\section*{Thermal enhancement of Fowler--Nordheim current}

\textbf{Conventions.} Electrons leave a metal emitter at $x=0$ and enter an oxide that fills $x>0$. The energy $E$ is measured from the emitter Fermi level, $\phi$ is the barrier height above that level, $q>0$ is the elementary charge and $F>0$ is the magnitude of the oxide field. The oxide has an isotropic effective mass $m_{\rm ox}$. The image force and charge in the oxide are left out, so the electron potential energy in the oxide is $\phi-qFx$. The wave vector $\mathbf k$ parallel to the interface is conserved, with $k=|\mathbf k|$. The current density $J$ is a magnitude. The quantities $\phi$, $F$ and $m_{\rm ox}$ are held fixed when the temperature $T$ changes.

\subsection*{Problem 1: Transmission of the triangular barrier}

An electron has total energy $E$ and parallel wave vector $\mathbf k$. Use the WKB form $D=\exp(-2\int\kappa\,dx)$ with prefactor 1. Show that $D$ depends on $E$ and $k$ through one energy $W$, and find $D(W)$ for $W<\phi$. The oxide is thick enough to contain the outer turning point.

\textbf{Solution.} For a plane wave along the interface, the effective-mass equation in the oxide becomes
\begin{equation}
-\frac{\hbar^2}{2m_{\rm ox}}\frac{d^2\psi}{dx^2}
+\left(\phi-qFx+\frac{\hbar^2k^2}{2m_{\rm ox}}\right)\psi=E\psi .
\end{equation}
The parallel motion takes the energy $\varepsilon=\hbar^2k^2/(2m_{\rm ox})$ away from the motion along $x$. Define
\begin{equation}
W=E-\varepsilon .
\end{equation}
The decay constant is then
\begin{equation}
\kappa(x)=\frac{\sqrt{2m_{\rm ox}(\phi-W-qFx)}}{\hbar},
\end{equation}
which contains $E$ and $k$ through $W$ alone. It vanishes at the turning point $x_t=(\phi-W)/(qF)$. With the substitution $s=\phi-W-qFx$, so that $dx=-ds/(qF)$,
\begin{equation}
2\int_0^{x_t}\kappa\,dx
=\frac{2\sqrt{2m_{\rm ox}}}{\hbar qF}\int_0^{\phi-W}\!\sqrt{s}\,ds
=\frac{4\sqrt{2m_{\rm ox}}}{3\hbar qF}(\phi-W)^{3/2}.
\end{equation}
Therefore
\begin{equation}
D(W)=\exp\left[-\frac{4\sqrt{2m_{\rm ox}}}{3\hbar qF}(\phi-W)^{3/2}\right].
\label{eq:D}
\end{equation}

\subsection*{Problem 2: Expansion about the Fermi level}

Expand $\ln D$ to second order in $W$. Identify the coefficient $c$ of the linear term and express the quadratic term through $c$ and $\phi$.

\textbf{Solution.} Let $B$ be the exponent at $W=0$:
\begin{equation}
B=\frac{4\sqrt{2m_{\rm ox}}\,\phi^{3/2}}{3\hbar qF},\qquad
\ln D=-B\left(1-\frac{W}{\phi}\right)^{3/2}.
\end{equation}
The binomial series gives
\begin{equation}
\left(1-\frac W\phi\right)^{3/2}=1-\frac{3W}{2\phi}+\frac{3W^2}{8\phi^2}+\dots
\end{equation}
The linear coefficient of $\ln D$ is
\begin{equation}
c=\frac{3B}{2\phi}=\frac{2\sqrt{2m_{\rm ox}\phi}}{\hbar qF}.
\label{eq:c}
\end{equation}
Substituting $B=2c\phi/3$ in the quadratic term yields
\begin{equation}
\ln D=-B+cW-\frac{c}{4\phi}W^2+\dots
\label{eq:expand}
\end{equation}
The quantity $c$ is an inverse energy. In the linear approximation, raising $W$ by $1/c$ multiplies the transmission by $e$.

\subsection*{Problem 3: Current from the emitter}

The emitter is in equilibrium with $f(E)=1/(1+e^{E/k_BT})$, and the collector states are empty. For each $\mathbf k$ and each spin, the emitter supplies one incident state at each energy. Extend the ranges of $E$ and $k$ to infinity. Write $J$ as an integral, insert the linearised exponent, and find $J(0)$.

\textbf{Solution.} Each incident state contributes its velocity along $x$, its occupation and its transmission. With a factor 2 for spin,
\begin{equation}
J=2q\int\frac{d^2k}{(2\pi)^2}\int\frac{dk_x}{2\pi}\,v_x\,f(E)\,D(W),
\end{equation}
where $k_x$ is the wave-vector component in the emitter. At fixed $\mathbf k$, $v_x\,dk_x=dE/\hbar$, whatever the emitter dispersion. The parallel integration is expressed through $\varepsilon$. Since $k\,dk=m_{\rm ox}\,d\varepsilon/\hbar^2$,
\begin{equation}
\frac{d^2k}{(2\pi)^2}\;\rightarrow\;\frac{2\pi k\,dk}{(2\pi)^2}
=\frac{m_{\rm ox}}{2\pi\hbar^2}\,d\varepsilon .
\end{equation}
Hence
\begin{equation}
J=\frac{q\,m_{\rm ox}}{2\pi^2\hbar^3}
\int_{-\infty}^{\infty}\!dE\,f(E)\int_0^\infty\!d\varepsilon\,D(E-\varepsilon).
\label{eq:J}
\end{equation}
With $D=e^{-B+c(E-\varepsilon)}$ the two integrals separate. The $\varepsilon$ integral equals $1/c$, and
\begin{equation}
J(T)=\frac{q\,m_{\rm ox}\,e^{-B}}{2\pi^2\hbar^3c}\,I(c),\qquad
I(c)=\int_{-\infty}^{\infty}\frac{e^{cE}}{1+e^{E/k_BT}}\,dE .
\label{eq:JI}
\end{equation}
At $T=0$ the Fermi function is a step, so $I=\int_{-\infty}^0e^{cE}dE=1/c$. Inserting $c^2=8m_{\rm ox}\phi/(\hbar qF)^2$,
\begin{equation}
J(0)=\frac{q\,m_{\rm ox}}{2\pi^2\hbar^3c^2}e^{-B}
=\frac{q^3F^2}{16\pi^2\hbar\phi}\,e^{-B}.
\label{eq:J0}
\end{equation}
The mass cancels from the prefactor and remains in $B$. The temperature enters \eqref{eq:JI} through $I(c)$ alone, so the ratio sought is
\begin{equation}
\frac{J(T)}{J(0)}=c\,I(c).
\end{equation}

\subsection*{Problem 4: The thermal factor}

State when $I(c)$ converges for $T>0$, evaluate it by contour integration, and give $J(T)/J(0)$.

\textbf{Solution.} Put $z=E/(k_BT)$ and $p=ck_BT$. Then
\begin{equation}
I=k_BT\,K(p),\qquad K(p)=\int_{-\infty}^{\infty}\frac{e^{pz}}{1+e^z}\,dz .
\end{equation}
For $z\to-\infty$ the integrand behaves as $e^{pz}$ and decays because $p>0$. For $z\to+\infty$ it behaves as $e^{(p-1)z}$ and decays if $p<1$. The integral therefore converges for
\begin{equation}
0<ck_BT<1 .
\end{equation}
Integrate $e^{pz}/(1+e^z)$ counterclockwise around the rectangle with corners $-L$, $L$, $L+2\pi i$ and $-L+2\pi i$. As $L\to\infty$, the right side vanishes as $e^{(p-1)L}$ and the left side as $e^{-pL}$. On the upper side the denominator is unchanged, the numerator gains the factor $e^{2\pi ip}$, and the direction is reversed. The single enclosed pole is $z=i\pi$, with residue
\begin{equation}
\frac{e^{i\pi p}}{e^{i\pi}}=-e^{i\pi p}.
\end{equation}
The residue theorem gives
\begin{equation}
\left(1-e^{2\pi ip}\right)K=-2\pi i\,e^{i\pi p}.
\end{equation}
Division by $-e^{i\pi p}$ turns the bracket into $e^{i\pi p}-e^{-i\pi p}=2i\sin\pi p$, and so
\begin{equation}
K(p)=\frac{\pi}{\sin\pi p},\qquad
I(c)=\frac{\pi k_BT}{\sin(\pi ck_BT)} .
\label{eq:I}
\end{equation}
The thermal enhancement is
\begin{equation}
\boxed{\;\frac{J(T)}{J(0)}=\frac{\pi ck_BT}{\sin(\pi ck_BT)},\qquad
c=\frac{2\sqrt{2m_{\rm ox}\phi}}{\hbar qF},\qquad ck_BT<1\;}
\label{eq:R}
\end{equation}

\subsection*{Problem 5: Low temperature and the energy of the emitted electrons}

(a) Find the leading thermal correction for $p\ll1$. (b) Find the energy $E_m$ at which the distribution $f(E)e^{cE}$ of emitted electrons peaks. (c) Find their mean total energy $\langle E\rangle$.

\textbf{Solution.} (a) From $\sin y=y-y^3/6+\dots$ with $y=\pi p$,
\begin{equation}
\frac{J(T)}{J(0)}=1+\frac{(\pi ck_BT)^2}{6}+\dots
\label{eq:low}
\end{equation}
The first correction is quadratic in $T$. Since $c\propto1/F$, it falls as $1/F^2$ when the field rises.

(b) The derivative of $\ln f$ is $-(1-f)/(k_BT)$. Setting the derivative of $cE+\ln f$ to zero gives $1-f=p$, and hence
\begin{equation}
E_m=k_BT\ln\frac{p}{1-p}.
\end{equation}
(c) Differentiating $I(c)$ with respect to $c$ at fixed $T$ brings a factor $E$ into the integrand. Thus
\begin{equation}
\langle E\rangle=\frac{1}{I}\frac{dI}{dc}=-\pi k_BT\cot(\pi p).
\label{eq:mean}
\end{equation}
Both energies are negative for $p<1/2$, zero at $p=1/2$ and positive for $p>1/2$. Beyond $p=1/2$ the emission is centred above the Fermi level. As $p\to1$ both energies grow without bound, and the expansion point $W=0$ no longer lies where the current flows.

\subsection*{Problem 6: Correction from the curvature of the exponent}

Include the quadratic term of \eqref{eq:expand} to first order in $1/(c\phi)$. Find the relative change $\delta$ of the ratio $J(T)/J(0)$, and use it to state how near to 1 the parameter $p$ may come.

\textbf{Solution.} To first order, the quadratic term multiplies $J(T)$ by
\begin{equation}
1-\frac{c}{4\phi}\langle W^2\rangle_T ,
\end{equation}
where the average uses the linearised weight $f(E)e^{cE}e^{-c\varepsilon}$. The variables $E$ and $\varepsilon$ are independent under this weight, so
\begin{equation}
\langle W^2\rangle_T=\langle E^2\rangle-2\langle E\rangle\langle\varepsilon\rangle+\langle\varepsilon^2\rangle .
\end{equation}
The exponential distribution of $\varepsilon$ has $\langle\varepsilon\rangle=1/c$ and $\langle\varepsilon^2\rangle=2/c^2$. From \eqref{eq:I},
\begin{equation}
\langle E^2\rangle=\frac1I\frac{d^2I}{dc^2}
=\frac{d\langle E\rangle}{dc}+\langle E\rangle^2
=(\pi k_BT)^2\,\frac{1+\cos^2y}{\sin^2y},\qquad y=\pi p .
\end{equation}
With \eqref{eq:mean} the sum becomes
\begin{equation}
c^2\langle W^2\rangle_T=y^2\,\frac{1+\cos^2y}{\sin^2y}+2y\cot y+2 .
\label{eq:W2}
\end{equation}
For $y\to0$ the three terms each tend to 2, so $c^2\langle W^2\rangle_0=6$. The ratio changes by the difference of the two corrections:
\begin{equation}
\delta=\frac{1}{4c\phi}\left[4-y^2\,\frac{1+\cos^2y}{\sin^2y}-2y\cot y\right].
\label{eq:delta}
\end{equation}
Near $p=1$, $\sin y\approx\pi(1-p)$ and $\cos y\approx-1$. The second term in the bracket then dominates and tends to $-2/(1-p)^2$, so that
\begin{equation}
\delta\approx-\frac{1}{2c\phi\,(1-p)^2}.
\end{equation}
The demand $|\delta|\ll1$ in this region reads
\begin{equation}
(1-p)^2\gg\frac{1}{2c\phi}.
\label{eq:near}
\end{equation}
Convergence requires $p<1$; validity of the linearisation requires the stronger condition \eqref{eq:near}. The divergence of \eqref{eq:R} at $p=1$ lies outside this range and belongs to the linearised exponent.

\subsection*{Problem 7: A model TiN/Al$_2$O$_3$ gate stack}

A TiN gate emits electrons into Al$_2$O$_3$ at an oxide field of 6~MV/cm and a temperature of 400~K. The stack is represented by a model with an assumed barrier height $\phi=$ 3~eV, an assumed oxide mass of 0.3 free-electron masses and an assumed oxide thickness of 12~nm. Find the thermal enhancement and the current density. Compare the current with that at 300~K, and test the linearisation by integrating the full WKB exponent numerically.

\textbf{Solution.} \emph{Geometry.} The turning point at $W=0$ lies at $\phi/(qF)=$ 5~nm. At $W=-\phi$ it lies at twice this distance, still inside the oxide. The triangular barrier therefore applies throughout $-\phi<W<\phi$.

\emph{Linearised result.} Equations \eqref{eq:c}, \eqref{eq:J0} and \eqref{eq:R} give the following values.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Unit\\
\hline
$B$ & 32.4 & \\
$c$ & 16.2 & eV$^{-1}$\\
$1/c$ & 61.7 & meV\\
$k_BT$ & 34.5 & meV\\
$p=ck_BT$ & 0.558 & \\
$J(T)/J(0)$ & 1.78 & \\
$J(0)$ & 157 & nA/cm$^2$\\
$J(T)$ & 280 & nA/cm$^2$\\
\end{tabular}
\end{center}

The parameter $p$ lies between $1/2$ and 1, so the integral converges and the emission is centred above the Fermi level. The mean total energy from \eqref{eq:mean} is 20.1~meV. The quadratic approximation \eqref{eq:low} would give an enhancement of 1.51, less than the sine formula gives.

\emph{Comparison of temperatures.} At 300~K the same formula gives an enhancement of 1.36. Since $J(0)$ cancels, heating from 300~K to 400~K at fixed field multiplies the current by 1.31.

\emph{Distance from the divergence.} The linearised formula diverges at $T=1/(ck_B)=$ 716~K. At the working temperature $(1-p)^2=$ 0.195, while $1/(2c\phi)=$ 0.0103. The first number is more than ten times the second. Equation \eqref{eq:delta} gives a curvature correction of 0.70 per cent to the ratio.

\emph{Numerical test.} In \eqref{eq:J}, replace the variable $E$ by $W=E-\varepsilon$ and integrate over $\varepsilon$ first:
\begin{equation}
\int_0^\infty f(W+\varepsilon)\,d\varepsilon=k_BT\ln\left(1+e^{-W/k_BT}\right).
\end{equation}
At $T=0$ this supply function equals $-W$ for $W<0$ and zero for $W>0$. With the unexpanded transmission \eqref{eq:D}, and with both integrals restricted to $|W|<\phi$, the ratio is
\begin{equation}
\left.\frac{J(T)}{J(0)}\right|_{\rm WKB}=
\frac{\displaystyle\int_{-\phi}^{\phi}D(W)\,k_BT\ln\left(1+e^{-W/k_BT}\right)dW}
{\displaystyle\int_{-\phi}^{0}D(W)\,(-W)\,dW}.
\end{equation}
Numerical integration yields 1.796, against 1.784 from the linearised formula. The full exponent raises the ratio by 0.66 per cent, in the direction given by $\delta$.

The plot below shows the enhancement against temperature for the full WKB exponent, the linearised formula and its quadratic approximation \eqref{eq:low}, at a fixed field of 6 MV/cm with $\phi=$ 3 eV and an oxide mass of 0.3 free-electron masses. The full and linearised curves nearly coincide at 400 K, where the quadratic approximation already lies visibly below them. At higher temperatures the linearised curve climbs above the full result as it approaches its divergence at 716 K, beyond the plotted range.

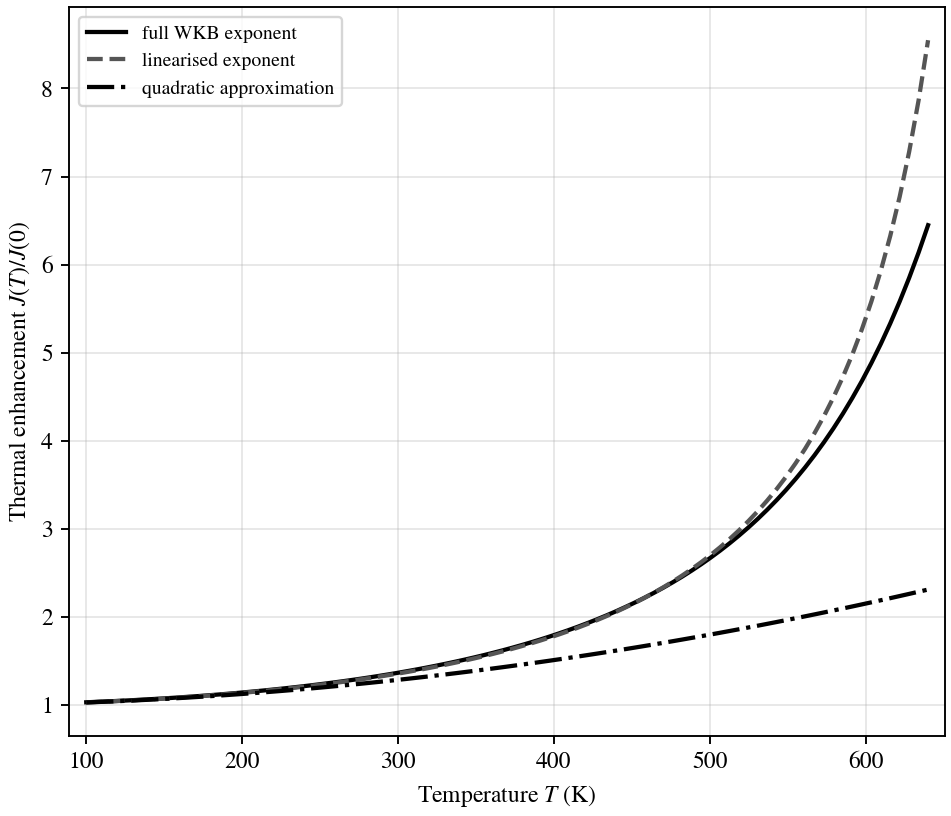

\emph{Answer.} In this model, raising the emitter from zero temperature to 400~K at 6~MV/cm multiplies the Fowler--Nordheim current by 1.78. The value follows from the assumed barrier height and mass and is a property of the model stack.